\section*{Equal suboxide populations in a linearly graded random-bond layer}

\subsection*{1. Statement}

A planar transition layer of width $w$ separates silicon, at $z<0$, from silica, at $z>w$. Every silicon atom has four bonds. Each bond is either an unoxidised Si--Si link or an oxidised Si--O--Si bridge, and an atom with $k$ oxidised bonds is assigned the formal oxidation state Si$^{k+}$, with $k=0,1,2,3,4$. The intermediate states Si$^{1+}$, Si$^{2+}$ and Si$^{3+}$ are the suboxide states. The areal density $N_k$ is the mean number of Si$^{k+}$ atoms in the layer per unit area of interface, the mean being taken over atomic positions and bond configurations. The reduced position is $x=z/w$.

The linearly graded random-bond layer is defined by four premises.

\begin{description}
\item[P1, constant density.] The mean number of silicon atoms per unit volume, all oxidation states counted together, has the same value $n$ at every $z$ in the layer. Position is a continuous variable.
\item[P2, linear grading.] The probability that a bond is oxidised is $p(z)=z/w$ in the layer, with $p=0$ for $z<0$ and $p=1$ for $z>w$.
\item[P3, common probability.] All four bonds of an atom at $z$ take the probability $p(z)$ that belongs to the position of that atom.
\item[P4, independence.] At a given position of the atom, its four bonds are oxidised independently of one another.
\end{description}

\paragraph{Result.} Under P1--P4 the three suboxide states have equal areal densities,
\begin{equation}
N_1=N_2=N_3=\frac{nw}{5},
\label{eq:equal}
\end{equation}
and their total is
\begin{equation}
N_{\mathrm{sub}}=N_1+N_2+N_3=\frac{3nw}{5}.
\label{eq:total}
\end{equation}
The remaining atoms of the layer are divided equally between the end states, $N_0=N_4=nw/5$. The five populations are centred at different positions: the mean position of the Si$^{k+}$ atoms of the layer is
\begin{equation}
\bar z_k=\frac{k+1}{6}\,w .
\label{eq:mean}
\end{equation}

Outside the layer $p$ is 0 or 1, so every atom there is Si$^{0}$ or Si$^{4+}$. Equations \eqref{eq:equal} and \eqref{eq:total} therefore count the suboxide atoms of the whole interface, whereas $N_0$ and $N_4$ refer to the interval $0<z<w$. Solved for the width, Eq.~\eqref{eq:total} reads
\begin{equation}
w=\frac{5N_{\mathrm{sub}}}{3n}.
\label{eq:width}
\end{equation}

\paragraph{Example.} Take a model interface whose silicon side has an assumed Si density $n_{\mathrm{s}}$ of 50 nm$^{-3}$ and whose silica side has an assumed Si density $n_{\mathrm{ox}}$ of 22 nm$^{-3}$. Give the layer the constant density midway between them,
\begin{equation}
n=\frac{n_{\mathrm{s}}+n_{\mathrm{ox}}}{2},
\label{eq:mid}
\end{equation}
which is 36 nm$^{-3}$, and an assumed width of 0.5 nm. The layer then holds 18 silicon atoms per nm$^2$. Each suboxide state has an areal density of 3.60 nm$^{-2}$, and the three together have 10.8 nm$^{-2}$. The mean positions of Si$^{1+}$, Si$^{2+}$ and Si$^{3+}$ lie 0.167, 0.250 and 0.333 nm from the silicon side. Conversely, a prescribed total of 10 nm$^{-2}$ at the same density corresponds, by Eq.~\eqref{eq:width}, to a width of 0.463 nm. These values, like all later numbers, belong to the model.

\subsection*{2. First derivation: integration of the local distribution}

This route finds the fraction of each oxidation state at a fixed position and then integrates that fraction across the layer.

\paragraph{Local distribution.} Consider an atom at $z$ and label its bonds 1 to 4. By P3 each bond is oxidised with probability $p=p(z)$ and unoxidised with probability $1-p$. By P4 the probability of a pattern of four bond states is the product of the four single-bond probabilities. A specified pattern with $k$ oxidised bonds thus has the probability $p^k(1-p)^{4-k}$. There are $\binom{4}{k}$ such patterns, and they are mutually exclusive, so the atom is Si$^{k+}$ with probability
\begin{equation}
P_k(p)=\binom{4}{k}p^k(1-p)^{4-k}.
\label{eq:binom}
\end{equation}
By the binomial theorem the five probabilities add up to $[p+(1-p)]^4=1$. For the suboxide states,
\begin{equation}
P_1=4p(1-p)^3,\qquad P_2=6p^2(1-p)^2,\qquad P_3=4p^3(1-p).
\label{eq:three}
\end{equation}
Each of these three vanishes at $p=0$ and at $p=1$. Its logarithmic derivative, $k/p-(4-k)/(1-p)$, has a single zero, so its maximum lies at $p=k/4$.

\paragraph{Sum over the layer.} By P1 a slice of thickness $dz$ holds $n\,dz$ atoms per unit area, of which $nP_k\,dz$ are on average Si$^{k+}$. By P2 the argument of $P_k$ is $x=z/w$, and $dz=w\,dx$. Adding the slices gives
\begin{equation}
N_k=\int_0^w nP_k(z/w)\,dz=nw\binom{4}{k}J(k,4-k),
\label{eq:slices}
\end{equation}
where, for non-negative integers $i$ and $j$,
\begin{equation}
J(i,j)=\int_0^1 x^i(1-x)^j\,dx .
\label{eq:Jdef}
\end{equation}
The density and the width now stand in the prefactor $nw$, and what remains is a pure number.

\paragraph{Evaluation of the integral.} For $j\ge1$ integrate by parts, integrating $x^i$ and differentiating $(1-x)^j$:
\begin{equation}
J(i,j)=\left[\frac{x^{i+1}(1-x)^j}{i+1}\right]_0^1+\frac{j}{i+1}\int_0^1x^{i+1}(1-x)^{j-1}\,dx .
\end{equation}
The bracket vanishes at the lower limit because $i+1\ge1$, and at the upper limit because $j\ge1$. Hence
\begin{equation}
J(i,j)=\frac{j}{i+1}\,J(i+1,j-1).
\label{eq:rec}
\end{equation}
Each application lowers the second index by one and leaves the sum of the indices unchanged. After $j$ applications the integral has become $J(i+j,0)=1/(i+j+1)$, so that
\begin{equation}
J(i,j)=\frac{j(j-1)\cdots1}{(i+1)(i+2)\cdots(i+j)}\,\frac{1}{i+j+1}
=\frac{i!\,j!}{(i+j+1)!}.
\label{eq:J}
\end{equation}
The last form also holds for $j=0$, where it reduces to $1/(i+1)$.

\paragraph{Populations.} Insert Eq.~\eqref{eq:J} with $i=k$ and $j=4-k$ into Eq.~\eqref{eq:slices}:
\begin{equation}
N_k=nw\,\frac{4!}{k!\,(4-k)!}\,\frac{k!\,(4-k)!}{5!}=\frac{nw}{5}.
\label{eq:first}
\end{equation}
The factorials that depend on $k$ cancel: the number of patterns with $k$ oxidised bonds is inversely proportional to the integrated probability of one such pattern. Equation \eqref{eq:first} holds for all five values of $k$. The cases $k=1,2,3$ are Eq.~\eqref{eq:equal}, and their sum is Eq.~\eqref{eq:total}. Expanding the polynomials of Eq.~\eqref{eq:three} and integrating term by term gives the same three values:
\begin{align}
\int_0^1P_1\,dx&=4\left(\frac12-1+\frac34-\frac15\right)=\frac15,\\
\int_0^1P_2\,dx&=6\left(\frac13-\frac12+\frac15\right)=\frac15,\\
\int_0^1P_3\,dx&=4\left(\frac14-\frac15\right)=\frac15 .
\end{align}

\paragraph{Mean positions.} The Si$^{k+}$ atoms are distributed across the layer in proportion to $P_k(x)$. An additional factor $x$ in the integrand raises the first index of $J$ by one, so
\begin{equation}
\frac{\bar z_k}{w}=\frac{J(k+1,4-k)}{J(k,4-k)}=\frac{(k+1)!}{k!}\,\frac{5!}{6!}=\frac{k+1}{6},
\end{equation}
which is Eq.~\eqref{eq:mean}.

The number density $nP_k(z/w)$ of each oxidation state is plotted across the layer of the example, with a density $n$ of 36 nm$^{-3}$ and a width $w$ of 0.5 nm. The curves differ in height and shape, yet the area under each is the same, an areal density $N_k$ of 3.60 nm$^{-2}$. The suboxide curves peak at $z=kw/4$, and those of Si$^{1+}$ and Si$^{3+}$ are skewed, so that their mean positions $w/3$ and $2w/3$ lie closer to the middle of the layer than their maxima.

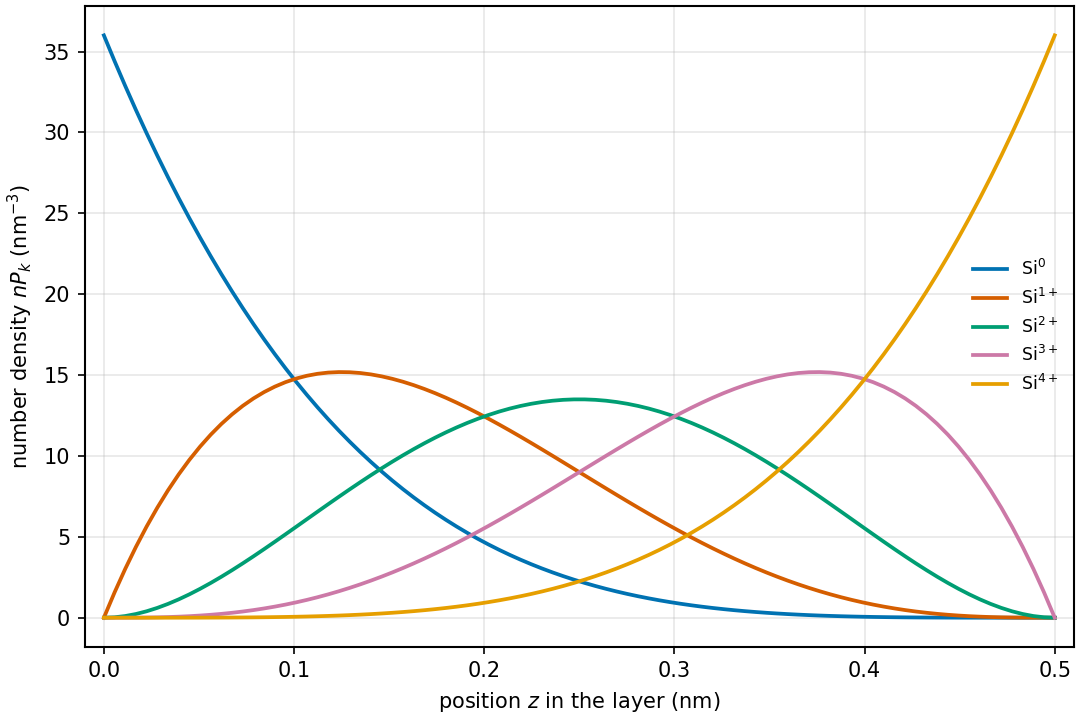

\paragraph{Oxygen balance.} A bridging oxygen atom is shared by two silicon atoms, so a Si$^{k+}$ atom accounts for $k/2$ oxygen atoms. The populations \eqref{eq:first} give an areal density of oxygen
\begin{equation}
N_{\mathrm O}=\sum_{k=0}^{4}\frac{k}{2}N_k=\frac{0+1+2+3+4}{2}\,\frac{nw}{5}=nw .
\end{equation}
Counted by bonds instead, an atom at $z$ has on average $4p$ oxidised bonds and accounts for $2p$ oxygen atoms, and $\int_0^w2n(z/w)\,dz=nw$. The two counts agree, and the mean composition of the layer is SiO.

\subsection*{3. Second derivation: ranking of five random numbers}

This route treats the position of an atom as a random variable on the same footing as the states of its bonds. It obtains the populations from a permutation symmetry, without the distribution \eqref{eq:binom} or the integral \eqref{eq:J}.

\paragraph{Selection of an atom.} Select a silicon atom of the layer at random, each slice being chosen with a probability proportional to its mean number of atoms. By P1 slices of equal thickness are equally likely, so the reduced position of the selected atom,
\begin{equation}
u_0=z/w,
\end{equation}
is uniformly distributed between 0 and 1. Let $K$ be the number of its oxidised bonds. The layer holds $nw$ atoms per unit area, and the probability that $K=k$ is the share of Si$^{k+}$ among them:
\begin{equation}
N_k=nw\,\Pr(K=k).
\label{eq:share}
\end{equation}

\paragraph{Thresholds.} Attach to the four bonds of the atom four numbers $u_1,u_2,u_3,u_4$, called thresholds. Draw each uniformly between 0 and 1, independently of the others and of $u_0$, and adopt the rule
\begin{equation}
\text{bond $j$ is oxidised}\quad\Longleftrightarrow\quad u_j<u_0 .
\label{eq:rule}
\end{equation}
This rule reproduces the model. At a given $u_0$ the threshold $u_j$ falls below $u_0$ with probability $u_0=z/w$, as P2 requires. That probability is the same for the four bonds, as P3 requires. At a given $u_0$ the state of each bond is fixed by its own threshold, and the thresholds are independent, so P4 holds. The position and the four bond states therefore have the joint distribution prescribed by P1--P4, and any probability computed with the thresholds is a probability of the model. The thresholds are auxiliary variables that represent the randomness of the bonds.

\paragraph{Oxidation state as a rank.} The five numbers $u_0,\dots,u_4$ are independent and uniform, so together they form a point distributed uniformly in the five-dimensional unit cube. The points at which two coordinates coincide lie on finitely many hyperplanes, which have zero volume. With probability one the five numbers are thus distinct and can be arranged in increasing order. Give rank 1 to the smallest and rank 5 to the largest. By the rule \eqref{eq:rule}, $K$ is the number of thresholds below $u_0$, and therefore
\begin{equation}
K=(\text{rank of }u_0)-1 .
\label{eq:rank}
\end{equation}
The atom is Si$^{0}$ when its position is the smallest of the five numbers, Si$^{1+}$ when it is the second smallest, and so on up to Si$^{4+}$ when it is the largest.

\paragraph{Counting the orderings.} The five numbers have $5!$ possible orderings, and each ordering defines one region of the cube. A permutation of the coordinates maps the cube onto itself and preserves volume, and any of the regions is carried into any other by such a permutation. All regions consequently have the same volume. Since they fill the cube without overlap, each has the probability $1/5!$.

Now fix the rank of $u_0$ at $k+1$. The four thresholds can be placed on the four remaining ranks in $4!$ ways, whichever rank $u_0$ occupies. Hence
\begin{equation}
\Pr(K=k)=\frac{4!}{5!}=\frac15,\qquad k=0,1,2,3,4 .
\label{eq:second}
\end{equation}
With Eq.~\eqref{eq:share} this gives $N_k=nw/5$ and proves Eq.~\eqref{eq:equal}.

The total follows from the same symmetry. The atom is in a suboxide state when $u_0$ is neither the smallest nor the largest of the five numbers. These two excluded events are mutually exclusive and each has the probability $1/5$, so
\begin{equation}
N_{\mathrm{sub}}=nw\left(1-\frac15-\frac15\right)=\frac{3nw}{5},
\end{equation}
which is Eq.~\eqref{eq:total}. The denominator counts the objects being ranked, four bonds and one position. The numerator counts the interior ranks.

\paragraph{Mean positions.} The five ordered numbers divide the unit interval into six gaps. To find the mean gaps, place six independent, uniformly distributed points on a circle of unit circumference and cut the circle at the point drawn first. The distances of the other five points from the cut, measured in one sense of rotation, are independent and uniform, so the six arcs have the distribution of the six gaps. For a given set of six points, each is equally likely to have been drawn first. A gap with a given serial number is therefore equally likely to be any of the six arcs. The arcs add up to 1, so every gap has the mean $1/6$.

The number of rank $k+1$ is the sum of the first $k+1$ gaps and has the mean $(k+1)/6$. For a given set of five values, all assignments of the labels $0,\dots,4$ to them are equally likely, so the condition that $u_0$ has rank $k+1$ leaves the distribution of the ordered values unchanged. The mean of $u_0$ among the atoms with $K=k$ is thus $(k+1)/6$, which proves Eq.~\eqref{eq:mean}.

\subsection*{4. What each route assumes}

\paragraph{Common ground.} Both routes assume four bonds per atom and two states per bond, and both take the profile $p(z)$ as prescribed. Both calculate mean populations. The mean of a sum is the sum of the means whether or not its terms are independent, so neither route requires the oxidation states of different atoms to be independent. Premise P4 concerns the four bonds of one atom.

\paragraph{The first route.} The premises enter in two separate pairs. P3 and P4 give the local distribution \eqref{eq:binom}, whatever the profile. P1 and P2 give the uniform weight under the integral \eqref{eq:slices}. If P3 and P4 are kept while the density and the profile are left general, the sum over slices becomes
\begin{equation}
N_k=\int_0^w n(z)\,P_k\bigl(p(z)\bigr)\,dz .
\label{eq:general}
\end{equation}
For a differentiable profile that rises from 0 to 1 with $dp/dz>0$ inside the layer, $p$ can serve as the integration variable:
\begin{equation}
N_k=\int_0^1 g(p)\,P_k(p)\,dp,\qquad g=\frac{n(z)}{dp/dz}.
\label{eq:weight}
\end{equation}
Here $g\,dp$ is the number of atoms per unit area whose bond probability lies in the interval $dp$. A constant $g$ is sufficient for equal populations $N_k=g/5$, and P1 and P2 supply the case $g=nw$. The first route thus needs the explicit local distribution, and in return it gives the populations for any weight $g$.

\paragraph{The second route.} The premises enter together, to make the position and the four thresholds independent numbers with one common distribution. The count itself uses three properties: the rule \eqref{eq:rule}, the absence of ties, and exchangeability, which means that the joint distribution of the five numbers is unchanged by any permutation of them.

The common distribution need not be uniform. For a continuous rising profile, draw the thresholds as positions with the cumulative distribution $p(z)$, and call a bond oxidised when its threshold lies below the atom. The position of the selected atom has that same cumulative distribution if
\begin{equation}
p(z)=\frac{1}{N_{\mathrm{tot}}}\int_0^z n(z')\,dz',\qquad N_{\mathrm{tot}}=\int_0^w n(z')\,dz' .
\label{eq:match}
\end{equation}
The count then gives $N_k=N_{\mathrm{tot}}/5$. Differentiating Eq.~\eqref{eq:match} yields $g=N_{\mathrm{tot}}$, so the two routes arrive at the same sufficient condition.

The five numbers need not be independent either. Draw one number $\theta$ uniformly between 0 and $1/5$, form the five values $\theta+j/5$ with $j=0,\dots,4$, and assign them to $u_0,\dots,u_4$ in random order. These numbers are exchangeable and distinct, and $u_0$ is uniform, so Eq.~\eqref{eq:second} holds. An atom with $k/5<x<(k+1)/5$ now has $K=k$: the layer consists of five slabs of thickness $w/5$, each holding a single oxidation state. Its profile is a staircase, and within each suboxide slab the four bonds of an atom are dependent because their sum is fixed. Equal populations therefore imply neither linear grading nor independent bonds. The second route thus needs no local distribution, and in return it requires a symmetry between position and thresholds.

\subsection*{5. The role of each premise}

Each of the following four cases changes one premise and keeps the other three. In each case Eq.~\eqref{eq:equal} is altered, so none of the premises can simply be omitted.

\paragraph{Graded density in place of P1.} Let the density run linearly between the values on the two sides, $n(z)=n_{\mathrm{s}}+(n_{\mathrm{ox}}-n_{\mathrm{s}})z/w$. The average of a linear function over a distribution is its value at the mean position. Equations \eqref{eq:general} and \eqref{eq:mean} then give
\begin{equation}
N_k=\frac{w}{5}\left[n_{\mathrm{s}}+(n_{\mathrm{ox}}-n_{\mathrm{s}})\frac{k+1}{6}\right]
=\frac{w}{5}\left[n+(n_{\mathrm{s}}-n_{\mathrm{ox}})\frac{2-k}{6}\right],
\label{eq:graded}
\end{equation}
with $n$ the midway density of Eq.~\eqref{eq:mid}. For $n_{\mathrm{s}}>n_{\mathrm{ox}}$ the Si$^{1+}$ population gains what the Si$^{3+}$ population loses, and $N_2$ is unchanged. The total remains $3nw/5$. A constant density midway between the two sides thus gives the same suboxide total as the linear density profile.

\paragraph{Quadratic grading in place of P2.} For $p=x^2$ at constant density, Eq.~\eqref{eq:general} and term-by-term integration give
\begin{align}
\frac{N_1}{nw}&=4\int_0^1x^2(1-x^2)^3\,dx=4\left(\frac13-\frac35+\frac37-\frac19\right),\\
\frac{N_2}{nw}&=6\int_0^1x^4(1-x^2)^2\,dx=6\left(\frac15-\frac27+\frac19\right),\\
\frac{N_3}{nw}&=4\int_0^1x^6(1-x^2)\,dx=4\left(\frac17-\frac19\right).
\end{align}
The populations stand in the ratio $8:6:5$, and their total is 0.483 times $nw$. Both the equality and the total have changed.

\paragraph{Bond midpoints in place of P3.} Let each bond take the probability at its own midpoint, with two midpoints at $z+d$ and two at $z-d$. Put $s=2d/w$, with $0\le s\le1$. Suboxide atoms now occupy $-d<z<w+d$; keep the density $n$ over this whole range and count all of them. With $p_\pm=p(z\pm d)$, independence gives the probabilities of four and of three oxidised bonds as
\begin{equation}
Q_4=p_+^2p_-^2,\qquad Q_3=2p_+p_-(p_++p_-)-4p_+^2p_-^2 .
\end{equation}
The variable $y=(z-d)/w$ runs from $-s$ to 1. For $y<0$, $p_-=0$ and both probabilities vanish. For $0<y<1-s$, $p_-=y$ and $p_+=y+s$. On this interval the first term of $Q_3$ is the derivative of $y^2(y+s)^2$ and integrates to $(1-s)^2$, while $Q_4$ integrates to
\begin{equation}
M=\int_0^{1-s}y^2(y+s)^2\,dy=\frac15-\frac{s}{2}+\frac{s^2}{3}-\frac{s^5}{30}.
\end{equation}
For $1-s<y<1$, $p_+=1$, so $Q_3=2y(1-y)$ and $Q_4=y^2$. Adding the intervals gives
\begin{equation}
\int Q_3\,dy=(1-s)^2-4M+s^2-\frac{2s^3}{3},\qquad
\int Q_4\,dy=M+s-s^2+\frac{s^3}{3}.
\end{equation}
The reflection $z\to w-z$ exchanges oxidised with unoxidised bonds, and hence $k$ with $4-k$. The five probabilities add up to 1 over a range of length $1+s$, so $N_2/(nw)$ is $1+s$ less twice the sum of these two integrals. The populations are
\begin{align}
N_1=N_3&=nw\left(\frac15+\frac{2s^2}{3}-\frac{2s^3}{3}+\frac{2s^5}{15}\right),\label{eq:off1}\\
N_2&=nw\left(\frac15+\frac{2s^3}{3}-\frac{s^5}{5}\right).\label{eq:off2}
\end{align}
Equation \eqref{eq:equal} is recovered as $d/w\to0$. The leading departure is of second order in $s$ for Si$^{1+}$ and Si$^{3+}$ and of third order for Si$^{2+}$.

\paragraph{Correlated bonds in place of P4.} With a probability $f$ that does not depend on position, let the four bonds of an atom share one state, all being oxidised with probability $p$ and all unoxidised with probability $1-p$. Otherwise let them be independent. Each single bond is still oxidised with probability $p$, so the composition profile is unchanged. Atoms whose bonds share one state are Si$^{0}$ or Si$^{4+}$, and therefore
\begin{equation}
N_1=N_2=N_3=(1-f)\,\frac{nw}{5}.
\label{eq:corr}
\end{equation}
The three populations remain equal but are reduced, and Eq.~\eqref{eq:width} applied to their total returns $(1-f)w$ in place of $w$.

\paragraph{The four cases in the model layer.} The table gives the areal densities in nm$^{-2}$ for the densities and width of the example, with an assumed midpoint offset $d$ of 0.07 nm, so that $s$ is 0.28, and an assumed correlation probability $f$ of 0.2.

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $N_1$ & $N_2$ & $N_3$ & $N_{\mathrm{sub}}$\\
\hline
P1--P4 & 3.60 & 3.60 & 3.60 & 10.80\\
Graded density & 4.07 & 3.60 & 3.13 & 10.80\\
Quadratic grading & 3.66 & 2.74 & 2.29 & 8.69\\
Bond midpoints & 4.28 & 3.86 & 4.28 & 12.42\\
Correlated bonds & 2.88 & 2.88 & 2.88 & 8.64\\
\hline
\end{tabular}
\end{center}